# How does threshold spread scale with film thickness, and where does the $t^{-3}$ law end?

I am estimating the threshold variability of an n-channel transistor whose body is an undoped germanium (100) film, 4 nm thick, at 300 K. Each film is flat, but the thickness varies from device to device with a standard deviation of 0.2 nm.

A particle in a box suggests $\sigma_{V_T}\propto\sigma_t/t^3$. What is the prefactor? The formula also diverges as $t\to0$, and it contains no temperature, barrier height or permittivity. Which dimensionless parameters control it, what are the leading corrections, and on which side of each crossover is my film?

---

**Answer**

For one parabolic subband between hard walls, $\sigma_{V_T}=\pi^2\hbar^2\sigma_t/(q m_z t^3)$. In the model below, with non-degenerate electrons and equal masses in film and barrier, five dimensionless groups control the departures from this law. I derive the law first and then take each group to both of its limits.

## Model and conventions

Take a long-channel undoped film between two identical gates at the same voltage, each with oxide capacitance $C_{ox}$ per area. The charge in the film consists of conduction electrons in equilibrium at the Fermi level $E_F$, and $q>0$ is the elementary charge. Define $V_T$ as the gate voltage at which the sheet density reaches a fixed value $n_T$. Each gate balances half of the charge, so

$$qV_T=qV_0+\frac{q^2n_T}{2C_{ox}}+(E_F-E_c).\tag{1}$$

Here $E_c$ is the bulk conduction-band edge at the film surfaces, and $V_0$ contains the work-function difference and is taken to be independent of $t$. The first two terms drop out of the sensitivity

$$S\equiv-\frac{dV_T}{dt},$$

and to first order in the spread $\sigma_{V_T}=|S|\,\sigma_t$.

The electrons occupy $g$ equivalent valleys with confinement mass $m_z$ and in-plane density-of-states mass $m_d$. I assume $m_z/m_e$ = 0.12, $m_d/m_e$ = 0.3, $g$ = 4 and $n_T$ = 10¹¹ cm⁻². The permittivity is $\varepsilon/\varepsilon_0$ = 16.2, the compiled value for germanium (Ioffe Institute). The surface orientation enters through the assumed valley parameters, so the numbers below are results for this model film and not for germanium itself.

## The one-subband law

With hard walls, a parabolic band and a flat potential, the subband edges lie at $j^2E_1$ above $E_c$, with $j=1,2,\dots$ and

$$E_1=\frac{\pi^2\hbar^2}{2m_zt^2}.$$

Let the lowest subband hold all the electrons. Integrating the Fermi function over its constant density of states, spin included, gives

$$n_T=N_2\ln\left[1+e^{(E_F-E_c-E_1)/k_BT}\right],\qquad N_2=\frac{g\,m_dk_BT}{\pi\hbar^2}.$$

Hence $E_F-E_c=E_1+k_BT\ln(e^{n_T/N_2}-1)$. The logarithm does not contain $t$, whatever the degeneracy, so (1) gives

$$\frac{dV_T}{dt}=-S_0=-\frac{2E_1}{qt}=-\frac{\pi^2\hbar^2}{q\,m_zt^3},\qquad \sigma_{V_T}=\frac{\pi^2\hbar^2\,\sigma_t}{q\,m_zt^3}.\tag{2}$$

A thinner film has a higher threshold. For the model film $E_1$ = 196 meV, $S_0$ = 97.9 mV/nm and **$\sigma_{V_T}$ = 19.6 mV**.

## Dimensional analysis

Up to a numerical factor, $E_1$ is the one energy that can be formed from $\hbar$, $m_z$ and $t$. The power $t^{-3}$ therefore follows from dimensions, and the box supplies the factor $\pi^2$.

Now add five quantities: the thermal energy $k_BT$, a barrier height $U$, a band nonparabolicity $\alpha$, the electrostatic force $q^2n_T/\varepsilon$ and the spread $\sigma_t$. I assume $U$ = 3 eV and $\alpha$ = 0.5 eV⁻¹. The barrier defines the length $\ell=\hbar/\sqrt{2m_zU}$ = 0.325 nm. Eight quantities in three dimensions (mass, length, time) leave five groups:

| Effect | Group | Scaling with $t$ | Model film |
|---|---|---|---|
| Upper subbands | $b=E_1/k_BT$ | $t^{-2}$ | 7.58 |
| Barrier penetration | $w=t/\ell$ | $t$ | 12.3 |
| Nonparabolicity | $a=\alpha E_1$ | $t^{-2}$ | 0.0979 |
| Electron charge | $\lambda=q^2n_Tt/(\varepsilon E_1)$ | $t^3$ | 0.0228 |
| Finite spread | $s=\sigma_t/t$ | $t^{-1}$ | 0.0500 |

Since $n_T/N_2$ = 0.0077 is small, I use Boltzmann statistics from here on. This ratio then adds a constant to $V_T$ and leaves $S$ unchanged.

Equation (2) is the limit $b,w\to\infty$ and $a,\lambda,s\to0$. Each section below relaxes one premise, keeps the others unless it says otherwise, and finds the factor $R$ that multiplies $\sigma_{V_T}$ in (2).

## Temperature: from $t^{-3}$ to $t^{-1}$

Summing over all subbands gives

$$n_T=N_2\,e^{(E_F-E_c)/k_BT}Z,\qquad Z=\sum_{j\ge1}e^{-bj^2}.$$

Thus $qV_T=\text{const}-k_BT\ln Z$. With $db/dt=-2b/t$,

$$R_T=\frac{S}{S_0}=\frac1Z\sum_{j\ge1}j^2e^{-bj^2}=\langle j^2\rangle.$$

Its derivative with respect to $b$ is minus the variance of $j^2$, so $R_T$ rises monotonically with thickness.

**Thin or cold, $b\gg1$.** The first two terms give

$$R_T\simeq1+3e^{-3b}.$$

**Thick or hot, $b\ll1$.** Poisson summation gives $Z\simeq\tfrac12\left(\sqrt{\pi/b}-1\right)$, where terms carrying a factor $e^{-\pi^2/b}$ are dropped. Then $Z\propto t-t_0$, and

$$S\simeq\frac{k_BT}{q\,(t-t_0)}=\frac{k_BT}{qt}\left(1+\frac{t_0}{t}+\dots\right),\qquad t_0=\sqrt{\frac{\pi\hbar^2}{2m_zk_BT}}.$$

The leading term contains no $\hbar$: a fixed sheet density spread over a thicker film needs a lower Fermi level. Confinement reduces the effective thickness by $t_0$ = 6.21 nm.

**Crossover.** The asymptotes $2E_1/(qt)$ and $k_BT/(qt)$ meet at $b=1/2$, that is at

$$t_{th}=\frac{\pi\hbar}{\sqrt{m_zk_BT}}.$$

For the model $t_{th}$ = 15.6 nm, and $R_T$ there is 1.66.

## Finite barriers: the divergence disappears

Let the barriers have height $U$ and the same masses as the film. The ground state has wave number $k$ inside and decay constant $\kappa$ outside, with $k^2+\kappa^2=\ell^{-2}$. Continuity of the wave function and its slope requires $k\tan(kt/2)=\kappa$. With $\phi=kt/2$ between $0$ and $\pi/2$, this becomes $k\ell=\cos\phi$, so

$$w=\frac{2\phi}{\cos\phi},\qquad E=U\cos^2\phi.$$

The level $E$ replaces $E_1$ in the threshold. Dividing $dE/d\phi$ by $dw/d\phi$, and using $E_1=\pi^2U/w^2$, gives

$$S=\frac{U}{q\ell}\,\frac{\cos^3\phi}{\phi+\cot\phi},\qquad R_U=\frac{4\phi^3}{\pi^2(\phi+\cot\phi)}.$$

The sum $\phi+\cot\phi$ falls as $\phi$ grows, so $R_U$ rises monotonically with thickness towards 1.

**Wide well, $w\gg1$.** Here $\phi=\tfrac{\pi}{2}\,w/(w+2)+O(w^{-3})$, and

$$R_U\simeq\left(1+\frac2w\right)^{-3}=1-\frac6w+\dots$$

The film acts as a hard box of width $t+2\ell$. For the model film this box form gives 0.636, against 0.633 from the full expression.

**Narrow well, $w\ll1$.** Now $\phi\simeq\tfrac w2(1-w^2/8)$, and

$$S\simeq\frac{Ut}{2q\ell^2}\left(1-\frac23w^2\right).$$

The level saturates at the top of the barrier, and the sensitivity goes to zero with $t$.

**Crossover.** Since $S$ vanishes at both ends, it has a maximum. Numerical maximisation puts it at $w$ = 1.07, or $t_U$ = 0.350 nm in this continuum model.

## Nonparabolicity: from $t^{-3}$ to $t^{-2}$

Restore the hard walls, keep one subband, and take the dispersion

$$E(1+\alpha E)=E_1+\frac{\hbar^2k_\parallel^2}{2m_d},$$

where $k_\parallel$ is the in-plane wave number. The subband edge $E_*$ obeys $1+2\alpha E_*=\sqrt{1+4a}$, so $dE_*/dt=-2E_1/(t\sqrt{1+4a})$.

The density of states gains a factor $1+2\alpha E$, which makes the prefactor of the sheet density depend on thickness too. The Boltzmann integral from $E_*$ upward gives

$$qV_T=\text{const}+E_*-k_BT\ln(1+2\alpha E_*+2\alpha k_BT).$$

Differentiating both terms yields

$$R_\alpha=\frac{1}{\sqrt{1+4a}+2\alpha k_BT}.$$

**Weak, $a\ll1$ and $\alpha k_BT\ll1$.** To first order, $R_\alpha\simeq1-2a-2\alpha k_BT$.

**Strong, $a\gg1$.** Expanding the root gives $1/R_\alpha\simeq2\sqrt a+2\alpha k_BT+1/(4\sqrt a)$. The first term alone leaves

$$S\simeq\frac{\pi\hbar}{q\,t^2\sqrt{2m_z\alpha}}.$$

The dispersion has become linear in wave number, which removes one power of $1/t$.

**Crossover.** The leading forms $1$ and $1/(2\sqrt a)$ meet at $a=1/4$, or $t_\alpha=\pi\hbar\sqrt{2\alpha/m_z}$ = 2.50 nm.

## Electron charge: a term of opposite sign

**Weak charge, $\lambda\ll1$.** Treat the electrons' own field in the Hartree approximation. Put $y=z/t$, with the film between $y=0$ and $y=1$, so that the ground-state density is $(2n_T/t)\sin^2\pi y$. The electron potential energy $u$, measured from the surfaces, obeys Poisson's equation $d^2u/dz^2=-q^2n(z)/\varepsilon$. Its solution is

$$u=\frac{q^2n_Tt}{\varepsilon}\left[\frac{y(1-y)}{2}+\frac{\sin^2\pi y}{2\pi^2}\right].$$

First-order perturbation theory raises the level by the ground-state average of $u$:

$$\langle u\rangle=C\,\frac{q^2n_Tt}{\varepsilon},\qquad C=\frac1{12}+\frac{5}{8\pi^2}.$$

This shift grows with $t$ while $E_1$ falls, so

$$R_\lambda\simeq1-\tfrac12C\lambda.$$

The correction would reach unity at $\lambda=2/C$, or $t$ = 33.7 nm. That exceeds $t_{th}$, so the thick side has to be treated with many subbands.

**Thick film, classical limit.** Take $\hbar\to0$ at fixed

$$p=\frac{\lambda b}{8}=\frac{q^2n_Tt}{8\varepsilon k_BT}.$$

With $z$ now measured from the centre, Poisson's equation with $n\propto e^{-u/k_BT}$ is solved by

$$n(z)=\frac{8\varepsilon k_BT\beta^2}{q^2t^2}\sec^2\frac{2\beta z}{t}.$$

Integrating across the film fixes $\beta\tan\beta=p$, with $0<\beta<\pi/2$. At fixed $n_T$ the volume density at the surfaces is then proportional to $1/\sin^2\beta$. Therefore $qV_T=\text{const}-2k_BT\ln\sin\beta$, and

$$S=\frac{k_BT}{qt}\,\frac{2\beta}{\tan\beta+\beta\sec^2\beta}.$$

For small $p$, $\beta^2\simeq p$. For large $p$, $\pi/2-\beta\simeq\pi/[2(p+1)]$. The two limits are

$$S\simeq\frac{k_BT}{qt}\left(1-\frac{2p}{3}\right)\quad(p\ll1),\qquad S\simeq\frac{k_BT}{qt}\,\frac{\pi^2}{2p^2}\left(1-\frac3p\right)\quad(p\gg1).$$

At large $p$ the charge gathers in two surface layers, and $S$ again falls as $t^{-3}$, this time through screening.

**Crossover.** Setting $p=1$ gives $t_{scr}=8\varepsilon k_BT/(q^2n_T)$ = 185 nm.

## Finite spread: curvature of $V_T(t)$

Write the thickness of one device as $t(1+\delta)$. Let $\delta$ have a symmetric distribution, bounded within $|\delta|<1$, with variance $s^2$ and fourth moment $\gamma s^4$. The confinement energy is $E_1(1+\delta)^{-2}$.

**Small spread, $s\ll1$.** Use $(1+\delta)^{-2}=1-2\delta+3\delta^2-4\delta^3+\dots$ The mean threshold rises by $3s^2E_1/q$, which is 1.47 mV for the model film. The variance of the series is $4s^2+4\left[4\gamma+\tfrac94(\gamma-1)\right]s^4+\dots$, so

$$R_s\simeq1+\left[2\gamma+\tfrac98(\gamma-1)\right]s^2.$$

**Large spread.** Take a rectangular distribution of half-width $\sqrt3\,s$, for which $\gamma=9/5$. Direct integration gives $1/(1-3s^2)$ for the mean of $(1+\delta)^{-2}$ and $(1+s^2)/(1-3s^2)^3$ for its mean square. Hence

$$R_s=(1-3s^2)^{-3/2}.$$

As the relative thickness of the thinnest film, $d=1-\sqrt3\,s$, goes to zero, the spread diverges as $R_s\simeq(2d)^{-3/2}(1+3d/4)$.

**Crossover.** The linear estimate is low by a factor of two at $s$ = 0.351. At your $\sigma_t$ this corresponds to a mean thickness of 0.569 nm.

## Where the model film lies

Each row switches on one effect at $t$ = 4 nm and $\sigma_t$ = 0.2 nm.

| Effect | Factor $R$ | $\sigma_{V_T}$ (mV) | Crossover thickness (nm) |
|---|---|---|---|
| None, equation (2) | 1 | 19.6 | none |
| Upper subbands | 1 + 4.0 × 10⁻¹⁰ | 19.6 | 15.6 |
| Finite barriers | 0.633 | 12.4 | 0.350 |
| Nonparabolicity | 0.829 | 16.2 | 2.50 |
| Electron charge | 0.9983 | 19.6 | 185 (classical) |
| Rectangular spread | 1.011 | 19.8 | 0.569 |

The ordering is $t_U<t_\alpha<t<t_{th}<t_{scr}$, so the film is on the side of every crossover where (2) is the leading term. Barrier penetration gives the largest correction and nonparabolicity the second largest. Both lower the spread.

The plot below shows $S$ against thickness for the law (2) and for three effects switched on one at a time, with $m_z/m_e$ = 0.12, $T$ = 300 K, $U$ = 3 eV and $\alpha$ = 0.5 eV⁻¹ held fixed and a vertical line at the model film. On the thin side, finite barriers turn the divergence into a maximum at $t_U$ = 0.350 nm, and nonparabolicity softens it towards $t^{-2}$ below $t_\alpha$ = 2.50 nm. On the thick side, the upper subbands lift $S$ above the law and bend it towards $t^{-1}$ around $t_{th}$ = 15.6 nm.

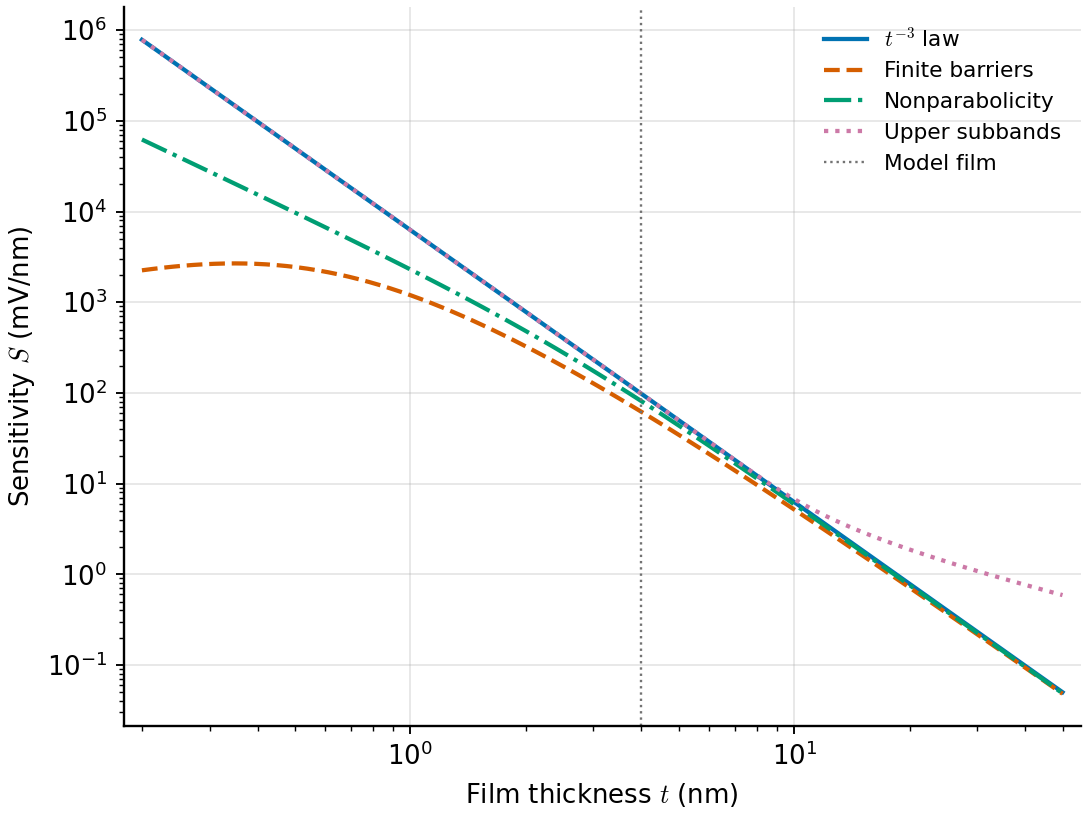

The barrier correction matters even though $t$ is more than ten times $t_U$, because it decays as slowly as $6\ell/t$. Keeping it below 10 % requires $t$ above 18.2 nm. Keeping the thermal correction below the same level requires $t$ below 10.4 nm. These ranges do not overlap, so the model has no thickness at which both corrections, each taken alone, stay within that tolerance.

Within the premises of (2), halving $t$ multiplies $\sigma_{V_T}$ by eight at fixed $\sigma_t$ and by four at fixed $\sigma_t/t$. Under the same premises, a threshold budget $\sigma_*$ sets a minimum thickness,

$$t\ge\left(\frac{\pi^2\hbar^2\sigma_t}{q\,m_z\sigma_*}\right)^{1/3}.$$

For $\sigma_*$ = 10 mV, the uncorrected law (2) meets the budget, for example, at 5.00 nm with the present spread, or at 4 nm with the spread reduced to 0.102 nm.